CRITICAL-IONIZATION SHARPNESS OF POLYMER DISSOLUTION

Statement

A chain carries n ionizable sites. Each site is ionized with probability p, independently of the others, and the chain dissolves when its ionized fraction exceeds f, with 0 < f < 1. Let S(p) be the fraction of soluble chains in a large population with the same n, f and p. For fixed f and large n, the slope at the threshold p = f is

S'(f) ≈ √{n / [2π f (1 − f)]},

where ≈ means that the ratio of the two sides tends to 1 as n → ∞. The width of the transition in p therefore falls as n^(−1/2).

Conventions: a site counts as ionized if it bears a carboxylate group in the developer. The prime denotes d/dp, C(n, k) is the binomial coefficient, ln is the natural logarithm, and ⌊y⌋ is the largest integer not above y. "Exceeds" is strict: a chain whose ionized fraction equals f stays insoluble.

The five problems below prove the statement and apply it to a model methacrylate copolymer for ArF exposure.

Problem 1. The soluble fraction

Show that, with m = ⌊nf⌋ + 1,

S(p) = Σ (k = m to n) C(n, k) p^k (1 − p)^(n − k),

and evaluate it for n = 4 and f = 1/2.

Solution

Let K be the number of ionized sites on a chain. The sites are independent and share the probability p, so K has the binomial distribution: the probability of K = k is C(n, k) p^k (1 − p)^(n − k).

The chain dissolves when K > nf. The smallest integer above nf is m = ⌊nf⌋ + 1, so the condition is K ≥ m. Adding the probabilities from m to n gives the stated sum. Since 0 < f < 1, m lies between 1 and n, and therefore S(0) = 0 and S(1) = 1.

For n = 4 and f = 1/2, m = 3. The sum has two terms:

S(p) = 4p³(1 − p) + p⁴ = 4p³ − 3p⁴.

Problem 2. The slope at any ionization probability

Show that the derivative of the sum reduces to a single term,

S'(p) = n C(n − 1, m − 1) p^(m − 1) (1 − p)^(n − m),

and say what this term means for one site.

Solution

Write b(j) = C(n − 1, j) p^j (1 − p)^(n − 1 − j) for the probability that n − 1 sites contain j ionized ones, with b(n) = 0. The derivative of the k-th term of S is

k C(n, k) p^(k − 1) (1 − p)^(n − k) − (n − k) C(n, k) p^k (1 − p)^(n − k − 1).

The identities k C(n, k) = n C(n − 1, k − 1) and (n − k) C(n, k) = n C(n − 1, k) turn this into n [b(k − 1) − b(k)]. In the sum from k = m to n, neighbouring terms cancel and n b(m − 1) remains. This is the stated slope.

The factor b(m − 1) is the probability that the other n − 1 sites hold m − 1 ionized groups. In that case the remaining site decides: the chain dissolves if this site is ionized and stays insoluble if it is not. The slope is the number of sites times the probability that a given site is decisive.

For n = 4 and f = 1/2 the formula gives S'(p) = 12p²(1 − p), which is also the derivative of 4p³ − 3p⁴. At p = 1/2 the slope is 3/2, while the large-n expression gives 1.60.

Problem 3. The slope at threshold for long chains

Show that S'(f) / √{n / [2π f (1 − f)]} → 1 as n → ∞ at fixed f. For integer nf, find the leading correction.

Solution

Put r = m − 1 = ⌊nf⌋ and x = r/n. Because C(n − 1, r) = [(n − r)/n] C(n, r), the slope of Problem 2 at p = f becomes

S'(f) = n [(1 − x)/(1 − f)] B, with B = C(n, r) f^r (1 − f)^(n − r).

Both r and n − r grow without bound, so Stirling's series

ln k! = k ln k − k + ½ ln(2πk) + 1/(12k) + O(k⁻³)

applies to all three factorials in C(n, r). Collecting terms gives

ln B = −½ ln[2πn x(1 − x)] − n D(x) + (1/12)[1/n − 1/r − 1/(n − r)] + O(n⁻³),

D(x) = x ln(x/f) + (1 − x) ln[(1 − x)/(1 − f)].

The function D and its first derivative vanish at x = f, and its second derivative is 1/[x(1 − x)]. Taylor's theorem then gives D(x) = (x − f)²/[2ξ(1 − ξ)] with some ξ between x and f. Rounding down means 0 ≤ f − x < 1/n. Hence n D(x) is at most 1/[2n ξ(1 − ξ)], which tends to zero.

The bracket with 1/12 also tends to zero, x tends to f, and (1 − x)/(1 − f) tends to 1. What remains is

S'(f) ≈ n / √[2πn f(1 − f)] = √{n / [2π f(1 − f)]}.

If nf is an integer, then x = f, D(x) = 0 and S'(f) = nB. The terms of order 1/n in ln B then give

S'(f) = √{n / [2π f(1 − f)]} · exp[−c + O(n⁻³)], c = [1/(f(1 − f)) − 1]/(12n).

Since f(1 − f) is at most 1/4, c is positive: for large n with integer nf, the slope approaches its limiting form from below.

Problem 4. The width of the transition

Define two widths. The tangent width w = 1/S'(f) is the interval of p over which the tangent at threshold rises by 1. The width σ is the standard deviation of the distribution whose density is S'(p). Show that

σ² = m(n + 1 − m) / [(n + 1)²(n + 2)],

and that both widths fall as n^(−1/2) at fixed f.

Solution

The slope S'(p) is non-negative, and its integral from 0 to 1 is S(1) − S(0) = 1. It is therefore a probability density in p.

This density has a direct meaning. Give each site of a chain a random number, uniform between 0 and 1, and call the site ionized when its number is below p. Each site is then ionized with probability p, as required. As p rises, the chain becomes soluble when p passes the m-th smallest of its n numbers. S'(p) is the density of this switching value, and σ measures its spread from chain to chain.

The moments follow from

∫₀¹ p^a (1 − p)^b dp = a! b! / (a + b + 1)!

for non-negative integers a and b. The prefactor of S' is n C(n − 1, m − 1) = n!/[(m − 1)! (n − m)!]. Hence

mean of p = m/(n + 1),
mean of p² = m(m + 1)/[(n + 1)(n + 2)].

Subtracting the square of the first from the second gives

σ² = [m/(n + 1)] · [(m + 1)(n + 1) − m(n + 2)] / [(n + 1)(n + 2)].

The numerator of the second factor is n + 1 − m, which proves the formula.

For large n, m/n tends to f, so nσ² tends to f(1 − f). Together with Problem 3 this gives

σ ≈ √[f(1 − f)/n] and w ≈ √[2π f(1 − f)/n].

Both widths fall as n^(−1/2), and their ratio w/σ tends to √(2π). At fixed f, halving either limiting width takes four times as many sites per chain.

Problem 5. A methacrylate ArF copolymer

A model methacrylate copolymer for ArF exposure has n = 80 ionizable sites per chain and a critical ionized fraction f = 0.35. The premises of the Statement hold. Find

(a) the slope at threshold, from the finite sum and from the large-n formula;
(b) the two widths;
(c) the soluble fraction at p = f and at p = 0.30 and 0.40;
(d) the effect of chain length at the same f.

Solution

(a) Here nf = 28 is an integer, so a chain needs at least m = 29 ionized sites to dissolve. Problem 2 gives

S'(f) = 7.455.

The large-n formula gives

√{n / [2π f(1 − f)]} = 7.481.

The formula lies above the finite-n slope by 0.35 percent. The correction of Problem 3 has c = 0.0035, which accounts for this difference. Near threshold, a rise of p by 1/100 raises the soluble fraction by about 0.075, as read from the tangent.

(b) The tangent width is w = 1/S'(f) = 0.134. The standard deviation of the switching value is σ = 0.0529, against 0.0533 from its large-n form. Both are intervals of the dimensionless probability p.

(c) The sum of Problem 1 gives

S = 0.137 at p = 0.30,
S = 0.449 at p = 0.35,
S = 0.787 at p = 0.40.

The value at threshold is below one half. Chains with K = nf sit at the critical fraction and count as insoluble; their share is B = S'(f)/n = 0.0932. If the rule were "reaches f" instead of "exceeds f", these chains would dissolve and S(f) would be 0.542.

The slope at p = f would stay the same. With m replaced by r, Problem 2 gives (r/f)B, and r/f = n because nf is an integer. The choice between the two rules thus shifts the soluble fraction at threshold but leaves the sharpness there unchanged.

(d) Chains with a quarter and with four times the number of sites also have integer nf. The same formulas give:

n = 20: slope 3.69, large-n slope 3.74, σ = 0.104
n = 80: slope 7.45, large-n slope 7.48, σ = 0.0529
n = 320: slope 14.9, large-n slope 15.0, σ = 0.0266

Each fourfold increase of n doubles the large-n slope. The finite-n slope grows by factors of 2.021 and 2.005 in the two steps, and σ shrinks by factors of 1.956 and 1.989. For this model copolymer, the transition at n = 80 has a tangent width of 0.134 in ionization probability, and chains with 320 sites reduce it to 0.0669.

How does the transition sharpen as the chains grow longer at the same critical fraction? The plot shows the soluble fraction S(p) for chains with 20, 80 and 320 sites, all at f = 0.35. The longer the chains, the more steeply the curve rises around the threshold p = f, marked by the vertical line.

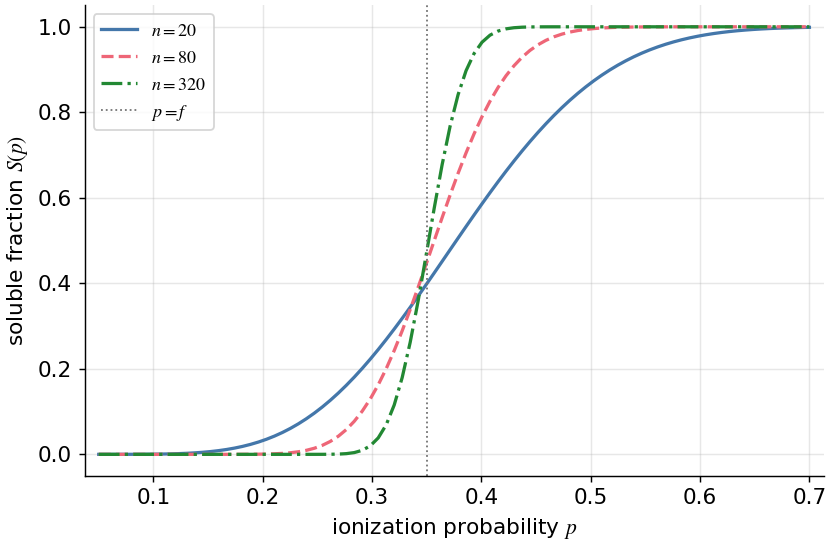

